# Size of a breakdown constriction from point-contact parameters

**Premises and conventions**

- After first breakdown the current crosses the oxide through one straight cylindrical neck of radius $r$ with hard walls. Its axis is $z$, and $\rho$ is the distance from the axis.
- Electrons have one isotropic effective mass $m$. The free-electron mass is $m_e$.
- Energies are measured from the Fermi level, so $E_F=0$.
- The conduction-band edge in the neck is $U(z)=-\mu-\tfrac12 m\omega^2z^2$. At the centre it lies $\mu\ge 0$ below the Fermi level. The main result takes $\mu=0$.
- The top of the lowest subband lies at $\Phi>0$.
- $T(E)$ is the transmission of the lowest subband, and $a$ is the slope of $\ln[T/(1-T)]$ against energy.

The two point-contact parameters are $\Phi$ and $a$. The two lengths sought are $r$ and the barrier width $t$ at the Fermi level.

## Problem 1: radius from barrier height

Find the lowest subband edge $E_1(z)$ and express $r$ through $\Phi$.

**Solution.** The potential is a function of $\rho$ plus a function of $z$, so the wave function factorises as $R(\rho)\chi(z)$ and the subbands do not couple. The transverse ground state has no node inside the wall and is therefore independent of the angle:

$$-\frac{\hbar^2}{2m}\left(R''+\frac{R'}{\rho}\right)=E_\perp R,\qquad R(r)=0 .$$

The solution regular on the axis is $R=J_0(k\rho)$ with $k=\sqrt{2mE_\perp}/\hbar$. The wall condition without an inner node gives $kr=j$, where $j=$ 2.405 is the first zero of $J_0$. Hence

$$E_\perp=\frac{\hbar^2j^2}{2mr^2},\qquad E_1(z)=E_\perp-\mu-\tfrac12m\omega^2z^2 .$$

The top is at $z=0$, so $\Phi=E_\perp-\mu$ and

$$r=\frac{j\hbar}{\sqrt{2m(\Phi+\mu)}} .$$

With the band edge at the Fermi level at the neck centre, $\mu=0$ and

$$\boxed{\,r=\frac{j\hbar}{\sqrt{2m\Phi}}\,}$$

The height $\Phi$ thus fixes $r$ once $m$ and the position of the band edge are known.

## Problem 2: transmission and the meaning of $a$

Find $T(E)$ for the barrier $E_1(z)=\Phi-\tfrac12m\omega^2z^2$, taken as parabolic for all $z$, and relate $a$ to $\omega$.

**Solution.** Set $\xi=z\sqrt{m\omega/\hbar}$ and $\varepsilon=(E-\Phi)/\hbar\omega$. The axial equation becomes

$$\frac{d^2\chi}{d\xi^2}+(\xi^2+2\varepsilon)\chi=0 .$$

Inserting $e^{i\xi^2/2}\xi^{s}$ and matching the terms of order $\xi^0$ gives $s=i\varepsilon-\tfrac12$. The second solution is the complex conjugate form. For a wave incident from the left with unit amplitude,

$$\chi\to B\,e^{i\xi^2/2}\,\xi^{\,i\varepsilon-1/2}\quad(\xi\to+\infty),$$

$$\chi\to e^{-i\xi^2/2}|\xi|^{-i\varepsilon-1/2}+A\,e^{i\xi^2/2}|\xi|^{\,i\varepsilon-1/2}\quad(\xi\to-\infty).$$

Continue the transmitted form along a large arc in the upper half plane, from $\arg\xi=0$ to $\arg\xi=\pi$. It decays in the first quadrant and dominates in the second, where it keeps its coefficient and turns into the reflected form. With $\xi=|\xi|e^{i\pi}$,

$$A=B\,(e^{i\pi})^{i\varepsilon-1/2}=-iB\,e^{-\pi\varepsilon}.$$

The incident form is exponentially small beside it in the second quadrant, so the arc fixes $A/B$ alone. Flux conservation, $|A|^2+|B|^2=1$, supplies the rest:

$$T=|B|^2=\frac{1}{1+e^{-2\pi(E-\Phi)/\hbar\omega}} .$$

Therefore $\ln[T/(1-T)]=2\pi(E-\Phi)/\hbar\omega$, and

$$a=\frac{2\pi}{\hbar\omega},\qquad T(E)=\frac1{1+e^{-a(E-\Phi)}} .$$

Differentiation also gives $d\ln T/dE=a(1-T)$. The slope of $\ln T$ itself tends to $a$ as $T\to0$. A large $a$ means a small $\omega$, hence a flat barrier top.

## Problem 3: width from slope and height

Find the distance $t$ between the two points where the barrier crosses the Fermi level.

**Solution.** The crossings lie at $z=\pm t/2$, with $E_1(\pm t/2)=0$:

$$\Phi=\tfrac12m\omega^2\frac{t^2}{4}\quad\Rightarrow\quad t=\frac{2}{\omega}\sqrt{\frac{2\Phi}{m}} .$$

Problem 2 gives $1/\omega=\hbar a/2\pi$, so

$$\boxed{\,t=\frac{\hbar a}{\pi}\sqrt{\frac{2\Phi}{m}}\,}$$

The tunnelling integral at the Fermi level confirms the prefactor. With $E_1=\Phi(1-4z^2/t^2)$,

$$\frac2\hbar\int_{-t/2}^{t/2}\sqrt{2mE_1(z)}\,dz=\frac{\pi t}{2\hbar}\sqrt{2m\Phi}=a\Phi ,$$

which is the exponent in $T(0)=1/(1+e^{a\Phi})$.

## Problem 4: height from conductance

The neck joins two reservoirs without further reflection or series resistance. Find $\Phi$ from the conductance $G$ in the limit of zero temperature and zero voltage, counting the lowest subband with its two spin states.

**Solution.** Landauer's formula gives

$$G=G_0T(0)=\frac{G_0}{1+e^{a\Phi}},\qquad G_0=\frac{2e^2}{h}.$$

For $G<G_0/2$ the height is positive:

$$\Phi=\frac1a\ln\left(\frac{G_0}{G}-1\right).$$

The conductance fixes the product $a\Phi$. A separate value of $a$ is needed to turn it into an energy.

## Problem 5: shape, area and a widening neck

(a) For $\mu=0$, find $t/r$ and $rt$.

(b) Suppose instead that the band edge is flat at the Fermi level and that a varying radius $\rho_w(z)$ alone makes the barrier. Find the wall slope where the barrier has fallen to $\Phi/2$.

**Solution.** (a) The boxed results give

$$\frac tr=\frac{2a\Phi}{\pi j},\qquad rt=\frac{j\hbar^2a}{\pi m}.$$

The mass cancels from the ratio, and the height cancels from the product. By Problem 4 the conductance fixes the shape $t/r$ of the neck, while $a$ and $m$ fix its scale.

(b) The local transverse energy must follow the same parabola:

$$\frac{\hbar^2j^2}{2m\rho_w^2}=\Phi\left(1-\frac{4z^2}{t^2}\right)\quad\Rightarrow\quad \rho_w(z)=\frac{r}{\sqrt{1-4z^2/t^2}} .$$

The barrier is at half height for $z=t/(2\sqrt2)$, where

$$\frac{d\rho_w}{dz}=\frac{4r}{t}=\frac{2\pi j}{a\Phi}.$$

A varying radius couples the subbands. Neglecting this coupling on the ground of a small wall slope requires $a\Phi\gg2\pi j$. The straight neck of Problem 1 separates without this condition.

## Problem 6: a narrow Ta₂O₅ constriction

A model Ta₂O₅ constriction has $a=$ 5 per eV and a prescribed low-bias conductance $G=$ 5 × 10⁻⁷ A/V in the zero-temperature limit. Take an assumed effective mass of 0.3 $m_e$ and $\mu=0$. Find $\Phi$, $r$ and $t$. Then examine the neglected subbands, the position of the band edge and the widening picture.

**Solution.**

*Height.* The conductance quantum is $G_0=$ 7.75 × 10⁻⁵ A/V, so $a\Phi=$ 5.04 and

$\Phi=$ 1.01 eV.

*Size.* The boxed formulas give

| Quantity | Formula | Value |
|---|---|---|
| Radius $r$ | $j\hbar/\sqrt{2m\Phi}$ | 0.854 nm |
| Diameter $2r$ | $2j\hbar/\sqrt{2m\Phi}$ | 1.71 nm |
| Barrier width $t$ | $(\hbar a/\pi)\sqrt{2\Phi/m}$ | 1.14 nm |
| Shape $t/r$ | $2a\Phi/(\pi j)$ | 1.33 |
| Curvature energy $\hbar\omega$ | $2\pi/a$ | 1.26 eV |

The neck is wider than its barrier is long, $2r>t$. Both lengths scale as $m^{-1/2}$, so halving the assumed mass multiplies each by $\sqrt2$ and leaves the shape unchanged.

The neck diameter $2r$ is compared with the barrier width $t$ over a range of conductance $G$, with $a=$ 5 per eV, $m=$ 0.3 $m_e$ and $\mu=0$ held fixed. As $G$ rises, the diameter grows and the barrier width shrinks. The two are equal at $G=$ 4.05 × 10⁻⁸ A/V, and the prescribed conductance lies above this value, on the side where the neck is wider than its barrier is long.

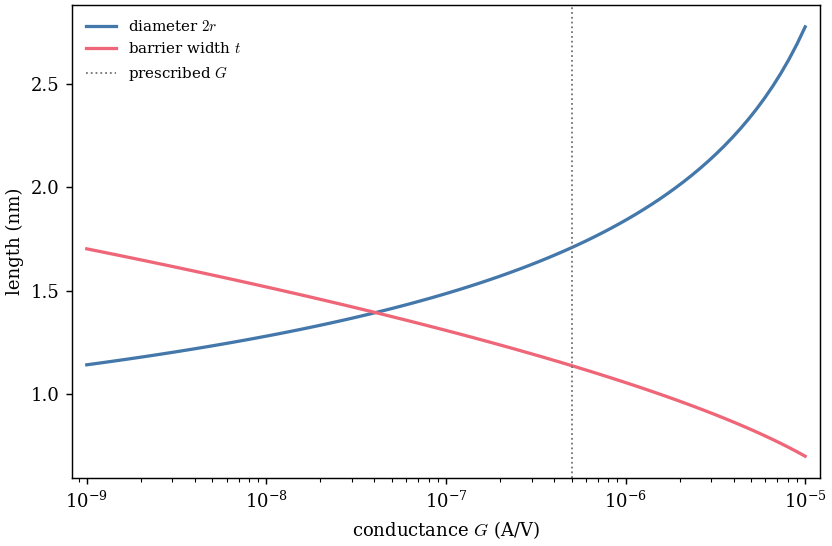

*Next subbands.* The next transverse level belongs to the first zero $j'=$ 3.832 of $J_1$ and is doubly degenerate in angle. Its subband tops lie at $\Phi(j'/j)^2$, and the axial curvature is the same. Relative to the lowest subband, this pair carries

$$\frac{2\,(1+e^{a\Phi})}{1+e^{a\Phi(j'/j)^2}}=$$

8.7 × 10⁻⁴, which is below one percent.

*Band edge.* Let the band edge at the neck centre lie an assumed 0.2 eV below the Fermi level, with $a$ and $\Phi$ unchanged. Problem 1 then gives $r=$ 0.780 nm in place of 0.854 nm. The width $t$ stays the same, because it depends on the barrier above the Fermi level and not on how that barrier divides into band edge and confinement energy.

*Widening picture.* The wall slope of Problem 5 would be 3.00. It exceeds one, so a small slope cannot justify neglecting subband coupling here. The lengths in the table belong to the straight neck with a parabolic band edge, the assumed mass and the prescribed conductance.